Dear colleague,

The wings of your azimuthal scans of a weak reflection h contain the cosine of a triplet phase. I derive this by eliminating the third beam g from the wave equation, which leaves a two-beam problem with an effective structure factor.

Take a perfect, nonmagnetic crystal with a local scalar susceptibility, fields varying as exp(−iωt), and k = ω/c = 2π/λ. Reciprocal-lattice vectors m include the factor 2π, and

χ(r) = Σ χ_m exp(im·r),  χ_m = −ΓF_m,  Γ = r_e λ²/(πV),

F_m = ∫ ρ(r) exp(−im·r) d³r = |F_m| exp(iφ_m).

Here r_e is the classical electron radius, and the integral covers a cell of volume V. The electron density ρ is real, so χ_(−m) = χ_m* for m ≠ 0. Absorption is taken as uniform and enters through the mean susceptibility, which becomes χ₀ = −ΓF₀ + iκ with κ > 0. All |χ_m| ≪ 1.

Keep three plane waves E_m exp(iK_m·r), with K_m = K₀ + m and m = 0, h, g. Inserting them in ∇×∇×E = k²(1 + χ)E and comparing Fourier coefficients gives

D_m E_m − K_m(K_m·E_m)/k² = Σ_(m′≠m) χ_(m−m′) E_m′,  (1)

where D_m = K_m²/k² − 1 − χ₀ and dot products involve no complex conjugation. All three points lie near the Ewald sphere: |D_m| ≪ 1.

Let u_m be the unit vector along K_m, and P_m = 1 − u_m u_mᵀ the transverse projector. For m = g the right side of (1) is S = χ_g E₀ + χ_(g−h) E_h. The transverse part of the equation is D_g P_g E_g = P_g S. In the longitudinal part the terms in K_g² cancel, leaving −(1 + χ₀) u_g·E_g = u_g·S. Hence

E_g = R P_g S − u_g(u_g·S)/(1 + χ₀),  R = 1/D_g.  (2)

The longitudinal response is smaller than the transverse one by a factor of order |D_g|. I drop it, do the same for beams 0 and h, and give the u_m their real directions at the three-beam setting. Substituting (2) in the other two equations yields

D₀E₀ = P₀[|χ_g|² R P_g E₀ + (χ_(−h) + χ_(−g) χ_(g−h) R P_g)E_h],  (3a)

D_h E_h = P_h[|χ_(h−g)|² R P_g E_h + (χ_h + χ_(h−g) χ_g R P_g)E₀].  (3b)

These are two-beam equations with added diagonal terms and modified couplings. Between real transverse unit polarization vectors e₀ and e_h, the coupling in (3b) is

χ_h(eff) = Cχ_h + Π χ_(h−g) χ_g k²/[K_g² − k²(1 + χ₀)],  (4)

with C = e_h·e₀ and Π = e_h·P_g e₀ = C − (e_h·u_g)(u_g·e₀). The first term is direct scattering and the second is the detour 0 → g → h. Dividing by −Γ gives the effective structure factor, which for CF_h ≠ 0 reads

F_h(eff) = CF_h − ΠΓR F_(h−g) F_g = CF_h[1 − pwR exp(iΦ)],  (5)

p = Π/C,  w = Γ|F_g F_(h−g)/F_h|,  Φ = φ_g + φ_(h−g) − φ_h.

The minus sign arises because the detour contains two factors −Γ and the direct term one. Moving the origin by t adds m·t to each φ_m. Since g + (h − g) − h = 0, the triplet phase Φ is unchanged.

To evaluate R we need the boundary conditions. Let the crystal fill a half-space with inward normal n, and put γ_m = n·u_m. Take h in symmetric Bragg geometry, γ₀ = −γ_h = sin θ with θ the Bragg angle, and let g also leave through the surface, γ_g < 0. No beam is grazing, |χ₀| ≪ γ_m², and I omit specular reflection. Continuity of the tangential wave vector requires K₀ = k₀ + qn, where k₀ is the incident vacuum wave vector. To first order in q,

D_m = α_m − χ₀ + 2γ_m q/k,  α_m = (k₀ + m)²/k² − 1.

Solutions with D_h ≈ 0 or D_g ≈ 0 have Im q < 0 and grow with depth, so we keep the one with D₀ ≈ 0. Because α₀ = 0, we have 2γ₀q/k = χ₀ + D₀, and eliminating q gives

D_h = α_h − 2χ₀ − D₀,  D_g = α_g − bχ₀ − (b − 1)D₀,  (6)

where b = 1 − γ_g/γ₀ = 2g·h/|h|² exceeds 1 and is taken to be of order one.

I add two premises. First, g is weakly excited: |χ_g R| ≪ 1 and |χ_(h−g) R| ≪ 1. Second, scattering into h is weak compared with absorption: |χ_h| + |χ_(h−g) χ_g R| ≪ κ. As |D_h| is at least of order κ, the feedback of E_h on D₀ is at most of the order of this sum squared and divided by κ. That is much less than κ, so I drop E_h from (3a).

For m = 0 and h, choose e_m either normal to the plane of K_m and K_g or in that plane. These directions are eigenvectors of P_m P_g P_m, with eigenvalues Π_m = 1 and (u_m·u_g)² respectively, so the diagonal terms do not mix them. Define the nonnegative quantities

A₀ = Π₀|χ_g|²,  A_h = Π_h|χ_(h−g)|².

Equation (3a) becomes D₀ = A₀R. The last term of D_g in (6) then has relative size (b − 1)A₀|R|², which weak excitation makes small. Without it,

R = 1/(ξ − iη),  ξ = α_g + bΓF₀,  η = bκ.  (7)

Thus ξ < 0 places g inside the refraction-corrected Ewald sphere and ξ > 0 places it outside. The phase of the resonance, arg R = π/2 − arctan(ξ/η), turns from π inside to 0 outside. If |χ_g| or |χ_(h−g)| is not small compared with η, weak excitation excludes the centre of the scan. Equation (7) then applies on the two wings, where R has opposite signs.

Now for the intensity. Let the incident beam be polarized along e₀, and let an analyser select the polarization e_h in the reflected beam. The e_h component of (3b), together with (6) and D₀ = A₀R, gives the ratio of reflected to incident amplitude,

X = χ_h(eff)/[α_h − 2χ₀ − (A₀ + A_h)R].  (8)

Since |γ_h| = γ₀, the reflectivity into the polarization e_h is |X|². Integrate it over the glancing angle ϑ, adjusting the azimuth to hold α_g, and hence R, fixed. The function α_h = (|h|² − 2k|h| sin ϑ)/k² has slope −2 sin 2θ at ϑ = θ. In α_h the reflectivity is a Lorentzian of half-width W = 2κ + (A₀ + A_h) Im R. With ∫dx/(x² + W²) = π/W over the real line, the integrated reflectivity is

I = π|χ_h(eff)|²/(2W sin 2θ).

Setting R = 0 gives the two-beam value I₂ = πC²|χ_h|²/(4κ sin 2θ). Inserting (5) and R = (ξ + iη)/(ξ² + η²), we obtain

I/I₂ = N/B,  (9)

N = 1 + [p²w² − 2pw(ξ cos Φ − η sin Φ)]/(ξ² + η²),

B = 1 + b(A₀ + A_h)/[2(ξ² + η²)].

The denominator B comes from the |χ_g|² and |χ_(h−g)|² terms. It is even in ξ, contains no structure-factor phase and is at least 1, so it lowers the reflection. This is Aufhellung. If F_(h−g) = 0, then N = 1 and this dip is the whole three-beam effect in (9).

In N, the term p²w² is the intensity of the detour by itself. It is even in ξ, as is the term in sin Φ. Subtracting the two sides of the scan therefore isolates the cosine:

[I(−ξ) − I(ξ)]/I₂ = 4pwξ cos Φ/[B(ξ² + η²)].  (10)

Define the far wings by |ξ| ≫ η and |χ_g|², |χ_(h−g)|² ≪ κ|ξ|. There R ≈ 1/ξ, and the diagonal terms in (3) are small beside κ. For any choice of e₀ and e_h with |C| of order one, they may therefore be dropped, which leaves

I/I₂ = 1 − 2(pw/ξ) cos Φ + (pw/ξ)².  (11)

For p > 0, the inside wing is the higher one when cos Φ > 0, and the outside wing when cos Φ < 0. Equation (11) does not distinguish Φ from −Φ.

To convert ξ to your azimuth ψ about h, let g⊥ be the length of the component of g normal to h. Put ψ = 0 where the corresponding component of k₀ is antiparallel to it. At ϑ = θ, using |h| = 2k sin θ,

α_g = (g² − g·h − 2k g⊥ cos θ cos ψ)/k².

This vanishes at cos ψ₀ = (g² − g·h)/(2k g⊥ cos θ), and I take the root with 0 < ψ₀ < π. To first order in the offset δψ, measured in radians from the point ξ = 0,

ξ = s δψ,  s = 2(g⊥/k) cos θ sin ψ₀,

so positive δψ is outside. Select σ polarization in both beams, with e₀ = e_h normal to k₀ and h. Then e₀·K_g = e₀·g = ±g⊥ sin ψ₀, so that

C = 1,  p = 1 − (g⊥ sin ψ₀/k)².

As an illustration, take a model of Ge 222: a diamond-structure crystal with a (111) surface, an assumed cubic cell edge of 5.7 Å and an assumed κ = 1 × 10⁻⁶, at λ = 1.5 Å. All results below belong to this model, in which each scan includes just the three beams 0, h and g. Put atoms of scattering amplitude f at ±(1,1,1)/8, and bond charges of amplitude f_b at (0,0,0), (0,1,1)/4, (1,0,1)/4 and (1,1,0)/4. Repeat both by the face-centring translations. For indices n₁, n₂, n₃ all even or all odd, the sum over sites is

F = 8f cos[π(n₁ + n₂ + n₃)/4] + 4f_b(1 + cos[π(n₂ + n₃)/2] + cos[π(n₁ + n₃)/2] + cos[π(n₁ + n₂)/2]).

I assume f = 27, 22 and 19 for reflections of type 111, 113 and 331, and f_b = 0.06 throughout. For h = (2,2,2) the atomic term vanishes, leaving F_h = 16f_b = 0.96. Further, θ = 27.1° and Γ = 1.09 × 10⁻⁷. Compare two detours, each with one 111-type step, at δψ = ±0.5°.

For g = (1,1,3) and h − g = (1,1,−1), the structure factors are F_g = −124 and F_(h−g) = 153, so Φ = π. Here b = 5/3, ψ₀ = 84.8°, s = 0.762, p = 0.817 and w = 0.00216. Equation (11) gives

I/I₂ = 0.540 inside and 1.60 outside.

For g = (3,3,1) and h − g = (−1,−1,1), they are F_g = 108 and F_(h−g) = 153, so Φ = 0. Here b = 7/3, ψ₀ = 63.1°, s = 0.682, p = 0.853 and w = 0.00188. Now

I/I₂ = 1.61 inside and 0.534 outside.

The conditions of weak excitation of g, weak scattering into h and the far wings hold at all four points. With χ standing for either χ_g or χ_(h−g), the largest values of the small ratios are 0.0028 for |χ/ξ|, 3.9 × 10⁻⁴ for η/|ξ|, 0.047 for |χ|²/(κ|ξ|), and 0.14 for (|χ_h| + |χ_(h−g) χ_g/ξ|)/κ. The Aufhellung term B − 1, evaluated with Π₀ = Π_h = 1, reaches 1.4 × 10⁻⁵.

The two detours thus have opposite asymmetries. Reversing the sign of F_h would change both triplet phases by π and interchange the wings of each scan. Given the signs of the strong reflections, either scan tells you the sign of F₂₂₂.

The detour with Φ = π raises the outside wing and lowers the inside one, while the detour with Φ = 0 does the reverse by nearly the same amounts. The plot shows (11) for both, with ξ = s δψ and the values of p, w and s above, against 1/δψ, so that the centre of each scan is excluded and the edges are the points δψ = ±0.5°. The curves cross with opposite slopes at the two-beam value, and the detour intensity (pw/ξ)² bends both upward.

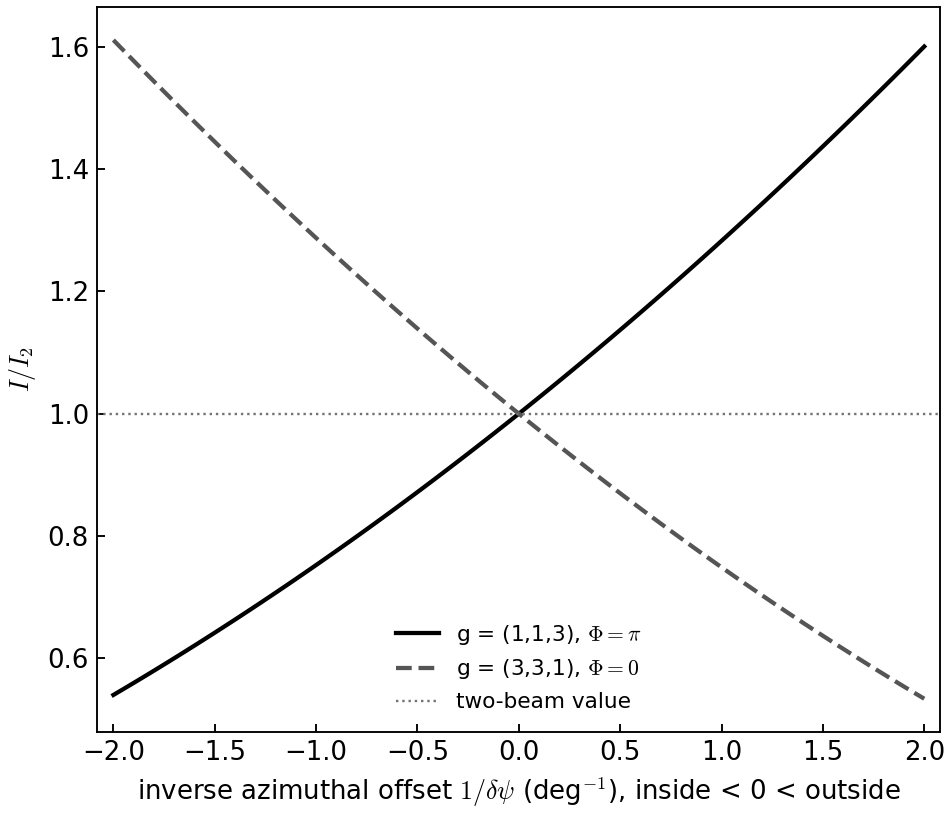

With best regards